# Mean transit time of a copper ion across a biased via liner

## Problem

A singly charged copper ion, Cu⁺, enters the polymer liner of a through-silicon via at the face next to the copper. The liner is treated as a planar model layer with these data:

| Quantity | Symbol | Value |
|---|---|---|
| Liner thickness (given) | $t$ | 1000 nm |
| Bias across the liner (given) | $V$ | 10 V |
| Temperature (given) | $T$ | 420 K |
| Diffusion coefficient of the ion (assumed) | $D$ | 10⁻¹⁶ cm²/s |

The coordinate $x$ runs from the inner face at the copper, $x=0$, to the outer face at the silicon, $x=t$. The bias $V$ is the potential of the inner face minus that of the outer face, so a positive $V$ drives the ion outward.

The premises are:

- The ion is isolated, and the field $V/t$ is uniform.
- $D$ is constant, and the Einstein relation links mobility to $D$.
- The inner face reflects the ion, and the outer face absorbs it.

Find:

1. the mean transit time $\tau$ from the inner to the outer face, as a formula and as a number;
2. its values at zero bias and in the high-bias limit, for comparison;
3. the bias at which $\tau$ is half its zero-bias value.

## Solution

### Drift velocity

With ion charge $q=e$, the Einstein relation gives the mobility $qD/(k_BT)$. Multiplying by the field $V/t$ gives the drift velocity

$$v=\frac{qD}{k_BT}\,\frac{V}{t}=\frac{D\,u}{t},\qquad u=\frac{qV}{k_BT}.$$

The thermal voltage $k_BT/q$ is 36.2 mV, so $u$ = 276, a pure number, and $v$ = 0.00276 nm/s.

### Equation for the mean time

Let $\tau(x)$ be the mean time to absorption for an ion that starts at $x$. During a short time $\delta$ the ion moves by $\Delta$, with $\langle\Delta\rangle=v\delta$ and $\langle\Delta^2\rangle=2D\delta$ to first order in $\delta$. The time $\delta$ has then been spent, and the rest of the journey starts from $x+\Delta$:

$$\tau(x)=\delta+\langle\tau(x+\Delta)\rangle .$$

Expanding to first order in $\delta$ gives

$$D\,\tau''+v\,\tau'=-1 .$$

At the outer face the journey is over, so $\tau(t)=0$. At the inner face, reflection turns inward steps into outward ones, so the mean displacement there is of order $\sqrt{\delta}$. A nonzero slope would leave a term of that order with nothing to balance it, hence $\tau'(0)=0$.

### Integration

Set $s=x/t$ and $\theta=D\tau/t^2$, both dimensionless. Then

$$\theta''+u\,\theta'=-1,\qquad \theta'(0)=0,\qquad \theta(1)=0 .$$

Multiplying by $e^{us}$ turns the left side into $(e^{us}\theta')'$. One integration from 0 gives

$$\theta'(s)=-\frac{1-e^{-us}}{u}.$$

A second integration, from $s$ to 1, gives

$$\theta(s)=\frac{1-s}{u}-\frac{e^{-us}-e^{-u}}{u^2}.$$

The ion starts at $s=0$, so its mean transit time is

$$\boxed{\;\tau=\frac{t^2}{D}\left[\frac1u-\frac{1-e^{-u}}{u^2}\right]\;}$$

### Check by counting ions

Feed independent ions in at the inner face at a steady rate $j$ per unit area. Their density $n$ obeys $j=vn-Dn'$ with $n(t)=0$, so

$$n(x)=\frac{j}{v}\left[1-e^{-v(t-x)/D}\right].$$

The number of ions per unit area in the liner equals the feed rate times the mean residence time. Therefore

$$\tau=\frac1j\int_0^t n\,dx=\frac{t}{v}-\frac{D}{v^2}\left(1-e^{-vt/D}\right),$$

which is the boxed result once $v=Du/t$ is inserted.

### Numbers and limits

The prefactor $t^2/D$ is 1.00 × 10⁸ s, and the bracket is 0.003606.

For $u\to0$, the expansion $1-e^{-u}=u-u^2/2+\dots$ reduces the bracket to $1/2$. For $u\to\infty$, the bracket approaches $1/u$, which leaves the pure drift time $t/v$.

| Case | Formula | Time |
|---|---|---|
| Stated bias | boxed result | 3.606 × 10⁵ s |
| Zero bias | $t^2/(2D)$ | 5.000 × 10⁷ s |
| High-bias limit, at the stated $u$ | $t^2/(Du)$ | 3.619 × 10⁵ s |

The bias shortens the mean transit by a factor of 139. The full result lies below the drift time by the fraction $(1-e^{-u})/u$, here 0.362 %. These times belong to the model with the assumed $D$; they scale as $1/D$, while both ratios are independent of $D$.

### Bias that halves the transit time

Half the zero-bias time means that the bracket equals $1/4$. Multiplying by $u^2$ and rearranging gives

$$\left(\frac u2-1\right)^2=e^{-u}.$$

The root $u/2-1=-e^{-u/2}$ holds at $u=0$ alone, which the multiplication by $u^2$ introduced. The other root, $u/2-1=e^{-u/2}$, is solved by the Lambert function $W$, defined by $W(z)\,e^{W(z)}=z$:

$$u_{1/2}=2+2\,W(e^{-1}).$$

This is 2.56, so the bias is $V_{1/2}=u_{1/2}k_BT/q$ = 92.5 mV. It depends on temperature, but on neither $t$ nor $D$.

The mean transit time $\tau$ is plotted against the bias $V$ on logarithmic axes, with $t$ = 1000 nm, $T$ = 420 K and the assumed $D$ = 10⁻¹⁶ cm²/s held fixed. The full result leaves the zero-bias value as the bias grows and merges with the drift time $t/v$ at high bias. The halving bias $V_{1/2}$ lies in the bend between these two limits, close to where their lines cross.

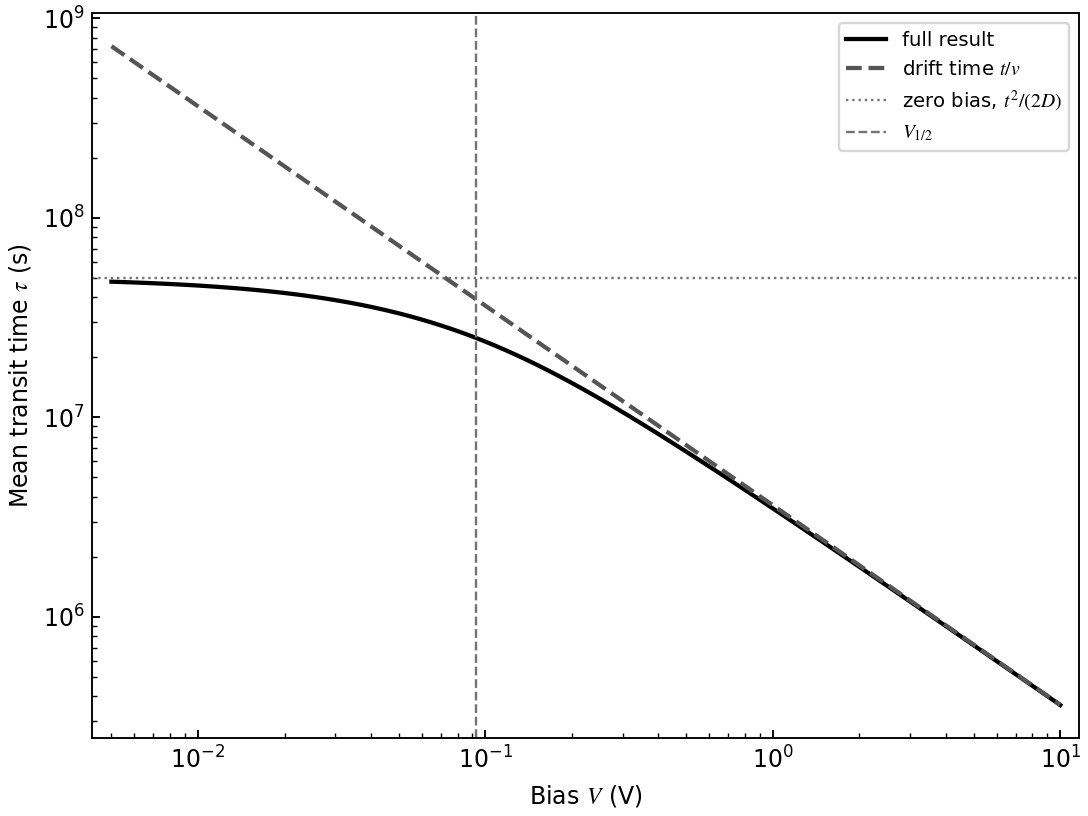

